## The unit norm in quaternion kinematics

A quaternion has four components, and an orientation has three degrees of freedom. The surplus component is removed by the assumption $|q|=1$. This section follows that assumption through the kinematic equation of a rigid molecule, derives what changes when the norm departs from one, and evaluates the change for rigid water advanced with a step of 2 fs.

### Conventions and the result under the assumption

Write $q=(q_0,\mathbf q)$ with the scalar part first. The product is

$$
(a,\mathbf u)*(b,\mathbf v)=(ab-\mathbf u\cdot\mathbf v,\; a\mathbf v+b\mathbf u+\mathbf u\times\mathbf v),
$$

the conjugate is $\bar q=(q_0,-\mathbf q)$, and the squared norm is $N=\bar q*q=q_0^2+q_1^2+q_2^2+q_3^2$. Norms multiply: $|q*p|^2=|q|^2|p|^2$. A unit quaternion carries a vector $\mathbf r_b$, fixed in the body, to its space components by

$$
(0,\mathbf r)=q*(0,\mathbf r_b)*\bar q .
$$

The angular velocity has body components $\boldsymbol\omega$ and space components $\boldsymbol\omega_s$, with $\omega=|\boldsymbol\omega|=|\boldsymbol\omega_s|$.

Differentiate the rotation formula and define $g=\bar q*\dot q$. For $N=1$ the derivative of $\bar q*q=1$ gives $\bar g+g=0$, so $g=(0,\mathbf g)$ has no scalar part. Multiplying the velocity by $\bar q$ from the left and by $q$ from the right yields its body components:

$$
\bar q*(0,\dot{\mathbf r})*q=g*(0,\mathbf r_b)-(0,\mathbf r_b)*g=(0,\,2\mathbf g\times\mathbf r_b).
$$

For a rigid body these components are $\boldsymbol\omega\times\mathbf r_b$ for every $\mathbf r_b$. Hence $\mathbf g=\boldsymbol\omega/2$, and

$$
\dot q=\tfrac12\,q*(0,\boldsymbol\omega)=\tfrac12\,(0,\boldsymbol\omega_s)*q .
$$

The second form follows from $(0,\boldsymbol\omega_s)=q*(0,\boldsymbol\omega)*\bar q$ and $\bar q*q=1$.

In components, the body form is $\dot q=\tfrac12 S(q)\,(0,\omega_1,\omega_2,\omega_3)^T$ with

$$
S(q)=\begin{pmatrix}
q_0&-q_1&-q_2&-q_3\\
q_1&q_0&-q_3&q_2\\
q_2&q_3&q_0&-q_1\\
q_3&-q_2&q_1&q_0
\end{pmatrix},\qquad S^TS=N\,\mathbf 1 .
$$

For $N=1$ this matrix is orthogonal at every orientation.

Euler angles behave differently. With the convention $R=R_z(\phi)R_x(\theta)R_z(\psi)$, the body components satisfy $\omega_1=\dot\phi\sin\theta\sin\psi+\dot\theta\cos\psi$ and $\omega_2=\dot\phi\sin\theta\cos\psi-\dot\theta\sin\psi$. Eliminating $\dot\theta$ gives

$$
\dot\phi=\frac{\omega_1\sin\psi+\omega_2\cos\psi}{\sin\theta},
$$

which diverges as $\theta\to0$ whenever the numerator stays bounded away from zero. The quaternion equation contains no such denominator.

### Where the unit norm enters

The assumption was used twice. First, the rotation formula contains $\bar q$, whereas the inverse of a general nonzero quaternion is $q^{-1}=\bar q/N$. Second, the scalar part of $g$ vanished because $N$ was constant and equal to one.

To drop the assumption, write $q=\sqrt N\,u$, where $u$ is a unit quaternion that represents the actual orientation. The derivation above holds for $u$, so $\dot u=\tfrac12u*(0,\boldsymbol\omega)$. The product rule then gives

$$
\dot q=\frac{\dot N}{2N}\,q+\frac12\,q*(0,\boldsymbol\omega),
\qquad
2\,\bar q*\dot q=(\dot N,\;N\boldsymbol\omega).
$$

Three consequences follow.

1. **The singularity does not return.** From $S^TS=N\mathbf 1$, the matrix $S$ is invertible for every $N>0$. Orthogonality is lost, but invertibility is kept.
2. **The differential equation does not create a norm error.** If $\dot q=\tfrac12q*(0,\boldsymbol\omega)$ is solved exactly, comparison with the general formula gives $\dot N=0$. A departure from one must come from the initial value or from the numerical step.
3. **Formulas that use $\bar q$ as an inverse acquire a factor.** The angular velocity read from the vector part of $2\bar q*\dot q$ is $N\boldsymbol\omega$. With $N=1+\varepsilon$, its first correction is $\varepsilon\boldsymbol\omega$.

The same factor reaches the geometry of the molecule. The rotation formula applied to an unnormalised quaternion gives

$$
q*(0,\mathbf r_b)*\bar q=N\,u*(0,\mathbf r_b)*\bar u .
$$

If $R$ is the rotation matrix of $u$, the matrix built from the quadratic products of $q$ is therefore

$$
A(q)=N R=(1+\varepsilon)R .
$$

Every distance between two sites of the molecule is multiplied by $N$. The directions of the bonds and the angles between them are unchanged. A rigid molecule becomes a uniformly scaled one, with relative length error $\varepsilon$.

### The correction depends on how the matrix is written

For a unit quaternion the first diagonal element can be written in two ways:

$$
q_0^2+q_1^2-q_2^2-q_3^2
\quad\text{or}\quad
1-2(q_2^2+q_3^2).
$$

They differ by $1-N$, and the same holds for the other diagonal elements. If the second form is used on the diagonal and the off-diagonal elements are left as they are, the matrix becomes

$$
A'(q)=A(q)+(1-N)\mathbf 1=R+\varepsilon(R-\mathbf 1).
$$

Apply it to a unit vector $\mathbf v$ of the body and set $c=\mathbf v\cdot R\mathbf v$. Since $|R\mathbf v-\mathbf v|^2=2(1-c)$ and $\mathbf v\cdot(R\mathbf v-\mathbf v)=-(1-c)$,

$$
|A'\mathbf v|^2=1+2N(N-1)(1-c),
\qquad
|A'\mathbf v|=1+\varepsilon(1-c)+O(\varepsilon^2).
$$

The length error now depends on orientation. To first order it runs from zero, when the bond direction agrees with its reference direction, to $2\varepsilon$, when the two are opposite. For uniformly distributed orientations the mean of $c$ is zero, and the mean first-order error is again $\varepsilon$. Bonds with different values of $c$ are stretched by different amounts, so the second form can also distort the shape of the molecule. The calculations below use the first form, $A=NR$.

### How an explicit step produces the correction

Let $h$ be the time step and $\boldsymbol\omega_n$ the body angular velocity at step $n$. The explicit Euler step is

$$
q_{n+1}=q_n+\frac h2\,q_n*(0,\boldsymbol\omega_n)
=q_n*p_n,\qquad p_n=(1,\tfrac12h\boldsymbol\omega_n).
$$

The increment is perpendicular to $q_n$ in four dimensions. Its squared length therefore adds to that of $q_n$, as in a right triangle, and

$$
N_{n+1}=N_n(1+\xi_n),\qquad \xi_n=\left(\frac{\omega_nh}{2}\right)^2 .
$$

No cancellation between steps is possible, because each $\xi_n$ is nonnegative. Starting from $N_0=1$,

$$
N_n=\prod_{k=0}^{n-1}(1+\xi_k),\qquad
\varepsilon_n=\sum_{k=0}^{n-1}\xi_k+O(\xi^2),
$$

where the expansion is taken at fixed $n$. This sum is the first correction to every intramolecular distance.

For constant $\omega$ and a fixed time $t=nh$,

$$
\ln N=\frac th\ln\left(1+\frac{\omega^2h^2}{4}\right)
=\frac{\omega^2ht}{4}+O(h^3).
$$

The error made in one step is quadratic in $h$, but the number of steps grows as $1/h$. The logarithmic stretch at fixed time is consequently linear in $h$.

The direction of $q$ has an error of its own. Normalising $p_n$ gives a rotation by the angle $\alpha$ with $\tan(\alpha/2)=\omega h/2$. For constant $\boldsymbol\omega$ the correct angle is $\omega h$, so the lag per step is

$$
\omega h-2\arctan\frac{\omega h}{2}=\frac{(\omega h)^3}{12}+O\big((\omega h)^5\big).
$$

The ratio of this leading lag to the length error $\xi=(\omega h)^2/4$ is $\omega h/3$. The norm error is thus the lower-order defect of the step.

### Size for rigid water with a 2 fs step

Consider dilute water vapour as the process gas in a model oxide-deposition chamber at 500 K. The molecule is of TIP4P type: three masses and a massless charge site on the bisector. The massless site does not contribute to the inertia tensor. The masses are 1.008 amu for hydrogen and 15.999 amu for oxygen. The model uses an assumed O–H length $\ell=$ 0.96 Å and an assumed H–O–H angle $\beta=$ 104.5°.

The interval considered is 1 ps between collisions, and torques are taken as zero. The body angular velocity then obeys Euler's equations for a free rigid body with fixed moments of inertia. It does not depend on $q$, so a norm error cannot act back on $\boldsymbol\omega$. The values $\boldsymbol\omega_n$ are taken from the exact free motion, which isolates the error of the quaternion step.

With $M=2m_H+m_O$, the principal moments about the centre of mass are

$$
I_a=\frac{2m_Hm_O}{M}\,\ell^2\cos^2\frac\beta2,\qquad
I_b=2m_H\ell^2\sin^2\frac\beta2,\qquad
I_c=I_a+I_b .
$$

Axis $a$ lies in the molecular plane perpendicular to the bisector, axis $b$ is the bisector, and axis $c$ is normal to the plane.

In classical equilibrium each body component of the angular velocity is Gaussian with variance $k_BT/I_\alpha$. Take first a molecule that turns about one principal axis with the thermal value $\omega_\alpha=\sqrt{k_BT/I_\alpha}$. Without torque this is a steady motion, and

$$
\xi_\alpha=\frac{k_BT\,h^2}{4I_\alpha}.
$$

The 1 ps interval contains 500 steps. The model gives the following values.

| Axis | $I_\alpha$ (amu Å²) | $\omega_\alpha$ (rad/ps) | $\xi_\alpha$ per step | Length factor $N$ after the interval | Lag per step (rad) |
|---|---:|---:|---:|---:|---:|
| $a$ | 0.618 | 25.9 | 6.72 × 10⁻⁴ | 1.40 | 1.16 × 10⁻⁵ |
| $b$ | 1.16 | 18.9 | 3.58 × 10⁻⁴ | 1.20 | 4.51 × 10⁻⁶ |
| $c$ | 1.78 | 15.3 | 2.34 × 10⁻⁴ | 1.12 | 2.38 × 10⁻⁶ |

The smallest moment gives the largest stretch. For rotation about axis $a$, the O–H length produced by $A(q)$ grows from 0.96 Å to 1.34 Å during the interval. A stretch of 1 % is first exceeded after 15 steps. The correction is small in one step, but its accumulation destroys the rigid geometry.

A thermal molecule has all three components at once. Because $\omega^2=\omega_1^2+\omega_2^2+\omega_3^2$, the mean correction per step is the sum of the three entries in the table:

$$
\langle\xi\rangle=\frac{k_BT\,h^2}{4}\left(\frac1{I_a}+\frac1{I_b}+\frac1{I_c}\right).
$$

Its value is 0.00126. Free rotation preserves the equilibrium distribution, so this mean is the same at every step even though $\omega$ of an individual molecule can vary.

The accumulated thermal result can be bounded without following individual trajectories. For $\xi\ge0$,

$$
\xi-\frac{\xi^2}{2}\le\ln(1+\xi)\le\xi .
$$

The Gaussian fourth moment is three times the squared variance, which gives

$$
\langle\xi^2\rangle=\langle\xi\rangle^2+2(\xi_a^2+\xi_b^2+\xi_c^2).
$$

After 500 steps the mean of $\ln N$ therefore lies between 0.63111 and 0.63183. The corresponding geometric mean of the length factor lies between 1.8797 and 1.8810.

Reducing the step is a costly way to restore the assumption. For steady rotation about axis $a$, the inequality $\ln(1+\xi)\le\xi$ shows that a stretch no greater than $\delta=$ 1 % over the interval is guaranteed by

$$
h\le\frac{4\ln(1+\delta)}{\omega_a^2t}.
$$

The right-hand side is 0.0592 fs.

At small $h$ the stretch falls only in proportion to the step, for all three principal axes. The curves give $N-1$ after 1 ps of steady rotation about each axis, at its thermal angular velocity for 500 K. The curve for axis $a$ lies highest and meets the horizontal line $\delta=$ 1 % practically at the bound on $h$, which the vertical line marks.

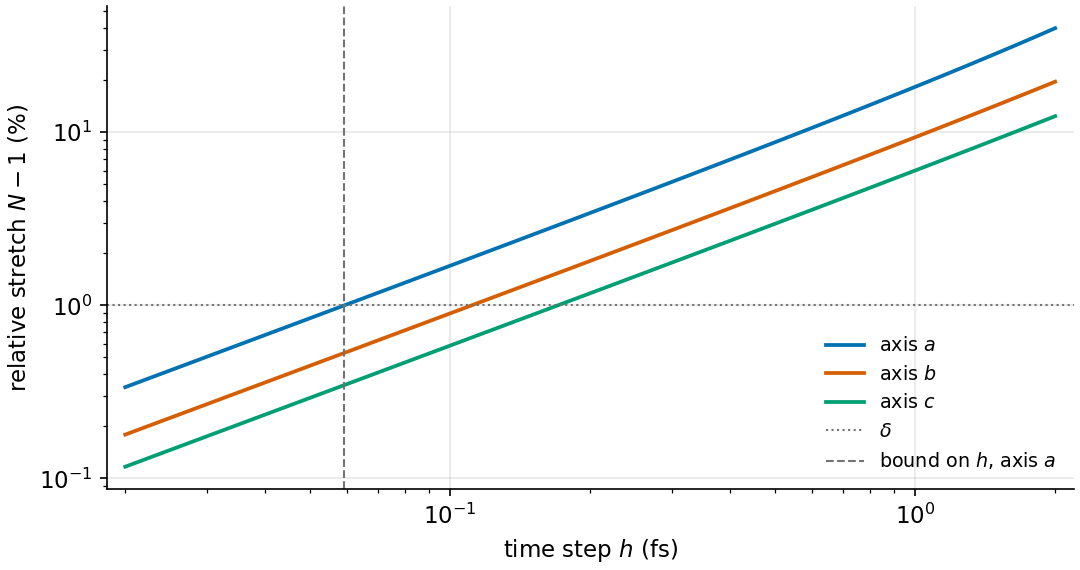

### Restoring the norm

The product form of the step shows what normalisation changes. In the body form,

$$
q_n=q_0*p_0*p_1*\cdots*p_{n-1}.
$$

Dividing any factor by its norm changes the length of the product and leaves its direction unchanged. With the prescribed $\boldsymbol\omega_n$ used here, normalising after every step and normalising once at the end give the same orientation in exact arithmetic. Replacing $A(q)$ by $A(q)/N$ also gives the same rotation matrix. Each procedure removes the stretch and leaves the angular lag. About axis $a$ the lag accumulated over the interval is 0.00581 rad.

The space form needs more care. Suppose $\boldsymbol\omega_s$ is calculated as $A(q_n)\boldsymbol\omega_n$ with an unnormalised $q_n$. Its magnitude is then $N_n\omega_n$, and the step gives

$$
N_{n+1}=N_n(1+N_n^2\xi_n).
$$

The norm error now increases its own growth. It also changes the orientation: the rotation angle satisfies $\tan(\alpha/2)=N_n\omega_nh/2$, so the first correction due to the norm is $\varepsilon_n\omega_nh$ per step. Normalisation at the end cannot remove this accumulated angle. Using $A(q_n)/N_n$ to obtain $\boldsymbol\omega_s$ at each step prevents it.

A step can also preserve the norm by construction. For $\omega_n>0$ replace $p_n$ by

$$
e_n=\left(\cos\frac{\omega_nh}{2},\;\frac{\boldsymbol\omega_n}{\omega_n}\sin\frac{\omega_nh}{2}\right),
$$

and for $\omega_n=0$ set $e_n=(1,\mathbf 0)$. Since $|e_n|^2=\cos^2(\omega_nh/2)+\sin^2(\omega_nh/2)=1$, the update $q_{n+1}=q_n*e_n$ keeps $N=1$. It rotates by $\omega_nh$, so for constant $\boldsymbol\omega$ it removes both the stretch and the lag.